# Choosing one d shell for two magnetic properties

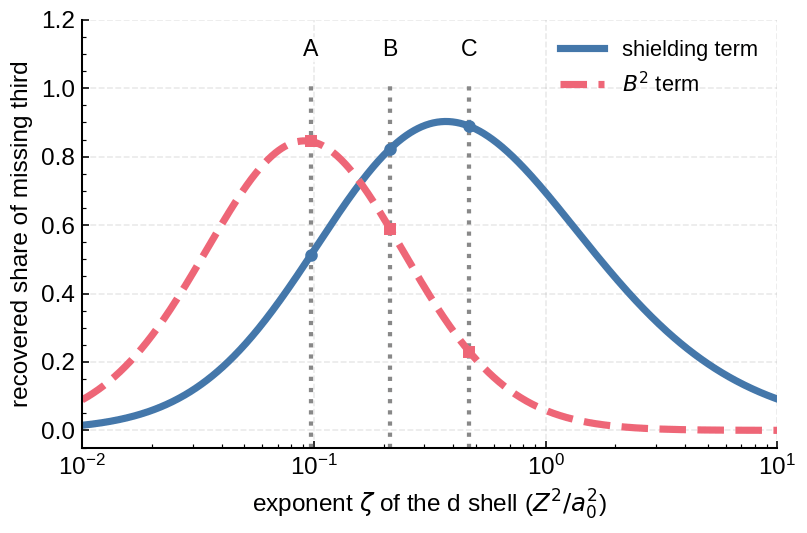

The ground state of a one-electron atom is an s state, yet a relativistic calculation of its magnetic response can need d functions. The reason lies in the four-component Dirac wave function, which has a large and a small part. In a common construction, called restricted kinetic balance, each basis function for the small part is made from one for the large part by applying $\boldsymbol\sigma\cdot\mathbf p$, with $\boldsymbol\sigma$ the Pauli matrices and $\mathbf p$ the momentum.

A magnetic field $B$ adds a new piece to the small part. This piece is p-like in its angular form, and it splits into a $p_{1/2}$ and a $p_{3/2}$ component. The partners of s functions supply only the first. However many s functions are used, two diamagnetic quantities then come out at two thirds of their full values, in the limit where other relativistic corrections vanish:

- the **shielding term**, proportional to $B$ times the nuclear magnetic moment, which lowers the field felt by the nucleus;
- the **$B^2$ term**, which gives the diamagnetic magnetizability of the atom.

The missing third belongs to the basis, and the small partners of d functions can restore it. Suppose that we can afford one d shell, with radial decay $e^{-\zeta r^2}$. The figure shows how much of the missing third it brings back for each exponent $\zeta$, in units that hold for any nuclear charge $Z$ ($a_0$ is the Bohr radius). The dotted lines mark three candidates, neighbours in a series in which each exponent is 2.2 times the last.

**A, for the magnetizability.** Line A passes almost through the top of the dashed curve. To see what its marks mean for the complete quantities, remember that the vertical axis measures only a third of each. A share $x$ leaves an error of $(1-x)/3$. For the $B^2$ term, A leaves about 5%. Its blue disc lies near one half, so the shielding term remains short by about one sixth.

**C, for the shielding.** Here the order of the marks is reversed. The blue disc is the highest of the three, and the shielding error shrinks to about 4%. The salmon square has dropped so far that about a quarter of the whole $B^2$ term is absent.

**B, for both.** If one shell must serve both properties, a reasonable rule is to judge each candidate by its worse result. On each dotted line, look only at the lower mark. The highest of these three lower marks is on B, although B wins neither property separately. Its lead over A is modest, and a user who cares mainly about magnetizability would still take A.

The same rule shows where to go if the exponent may be tuned freely. Follow the lower of the two curves from left to right: it rises along the solid line, then falls along the dashed one. Its summit is the crossing between A and B, where each property recovers a little over 0.7 of its missing third.

## Why the two curves peak apart

The piece that the uniform field adds to the small part is proportional to $r\psi$, where $\psi$ is the ground-state function. The piece due to the nuclear moment is proportional to $\psi/r^2$ and is concentrated near the nucleus. Call the overlaps of the normalized d partner with these two pieces $a_{\rm out}$ and $a_{\rm in}$. Then, apart from constant factors,

$$
\text{$B^2$ share}\propto a_{\rm out}^2,\qquad
\text{shielding share}\propto a_{\rm out}\,a_{\rm in}.
$$

The two curves therefore contain a third, undrawn one: the behaviour of $a_{\rm in}$. Go from A to C. The salmon mark falls to about 27% of its height, so $a_{\rm out}$ falls to $\sqrt{0.27}\approx0.52$ of its value. Over the same step the blue mark rises by a factor of about 1.7. The inner overlap must have grown by $1.7/0.52\approx3.3$. Tightening the shell loses the outer region, but the gain near the nucleus more than pays for it in the shielding.

The distance between the summits gives the change of length scale. The solid curve peaks at an exponent about four times that of the dashed curve. Since the width of a Gaussian varies as $\zeta^{-1/2}$, the best shell for shielding is half as wide as the best shell for magnetizability.

If all three shells are affordable, they recover 93% of the missing third for the shielding and 90% for the $B^2$ term. Compare this with line C: the two added shells barely move the blue result, while they lift the salmon one almost fourfold. The individual shares do not add, because the shells overlap and partly describe the same region. What the larger set buys is chiefly freedom from having to choose between the two properties.